Detection limit of a condensation counter with self-nucleated droplets

Setup. I model a counter that examines gas at an assumed 20 cm³/s for t = 300 s, so V = 6000 cm³. A particle in V is counted with an assumed efficiency E = 0.8. Droplets also nucleate without a particle, independently of the sample, on average once per assumed τ = 600 s. The background mean B = t/τ = 0.50 is taken as known. Particles and false droplets arrive independently at constant mean rates, and each detected droplet gives one count. The total count N is then Poisson distributed with mean μ = B + E C V, where C is the particle concentration.

I want the smallest C that is missed with a risk of at most 5 %, using a decision threshold whose false-positive risk is also at most 5 %.

WRONG ATTEMPT (its detection limit is false)

Let k = 1.645 be the one-sided normal quantile for this risk. I treat N as normal, with variance equal to its mean, and report particles when N > B + k√B:

(1) P(N > B + k√B | mean B) = 5 %
(2) B + N_D − k√(B + N_D) = B + k√B

Here N_D is the detectable mean excess. From (2), N_D − k√B = k√(B + N_D). Squaring and dividing by N_D > 0 gives

N_D = k² + 2k√B = 2.71 + 3.29 √B = 5.03.

Wrong answer: C_D = N_D/(E V) = 1050 per m³.

Symptom

The threshold is B + k√B = 1.66, so two counts already trigger a report. With no particles present, the Poisson law gives

P(N ≥ 2 | B) = 1 − e^(−B) (1 + B) = 9.02 %,

which exceeds the permitted 5 %. The normal law also puts 24.0 % of its probability below zero, where no count can lie.

Faulty line

Line (1) is at fault: it replaces the Poisson tail by a normal tail at a mean of 0.50 counts. Line (2) repeats the replacement at the mean B + N_D.

Mended derivation

I keep the Poisson law and look for the smallest integer threshold m with P(N ≥ m | B) ≤ 5 %. The value m = 2 has just failed. For m = 3,

P(N ≥ 3 | B) = 1 − e^(−B) (1 + B + B²/2) = 1.44 %,

so m = 3. A larger m would raise the miss probability at every μ > 0, and with it the detection limit.

With m = 3 the miss probability is

P(N ≤ 2 | μ) = e^(−μ) (1 + μ + μ²/2).

Its derivative, −e^(−μ) μ²/2, is negative for μ > 0, so one value μ_D brings the miss probability down to 5 %. Solving numerically,

μ_D = 6.30
N_D = μ_D − B = 5.80
C_D = N_D/(E V) = 1210 per m³.

Size of the error

In this model the wrong C_D lies 13.2 % below the mended one. At the wrong C_D, the three-count threshold misses the particles with probability 8.64 % instead of 5 %. Keeping the two-count threshold instead leaves the false-positive risk at 9.02 %.

The Poisson curve reaches the permitted risk at a higher concentration than the normal curve does. Plotted is the miss probability against C, for the three-count threshold under the Poisson law and for the threshold B + k√B under the normal law, with B = 0.50, E = 0.8 and V = 6000 cm³ held fixed. The two crossings mark the mended and the wrong C_D.

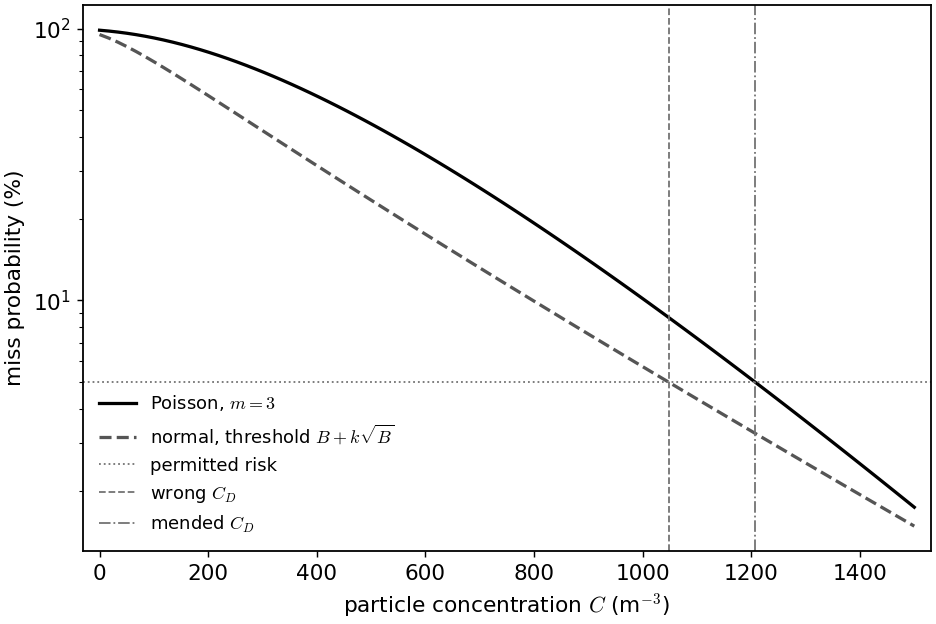

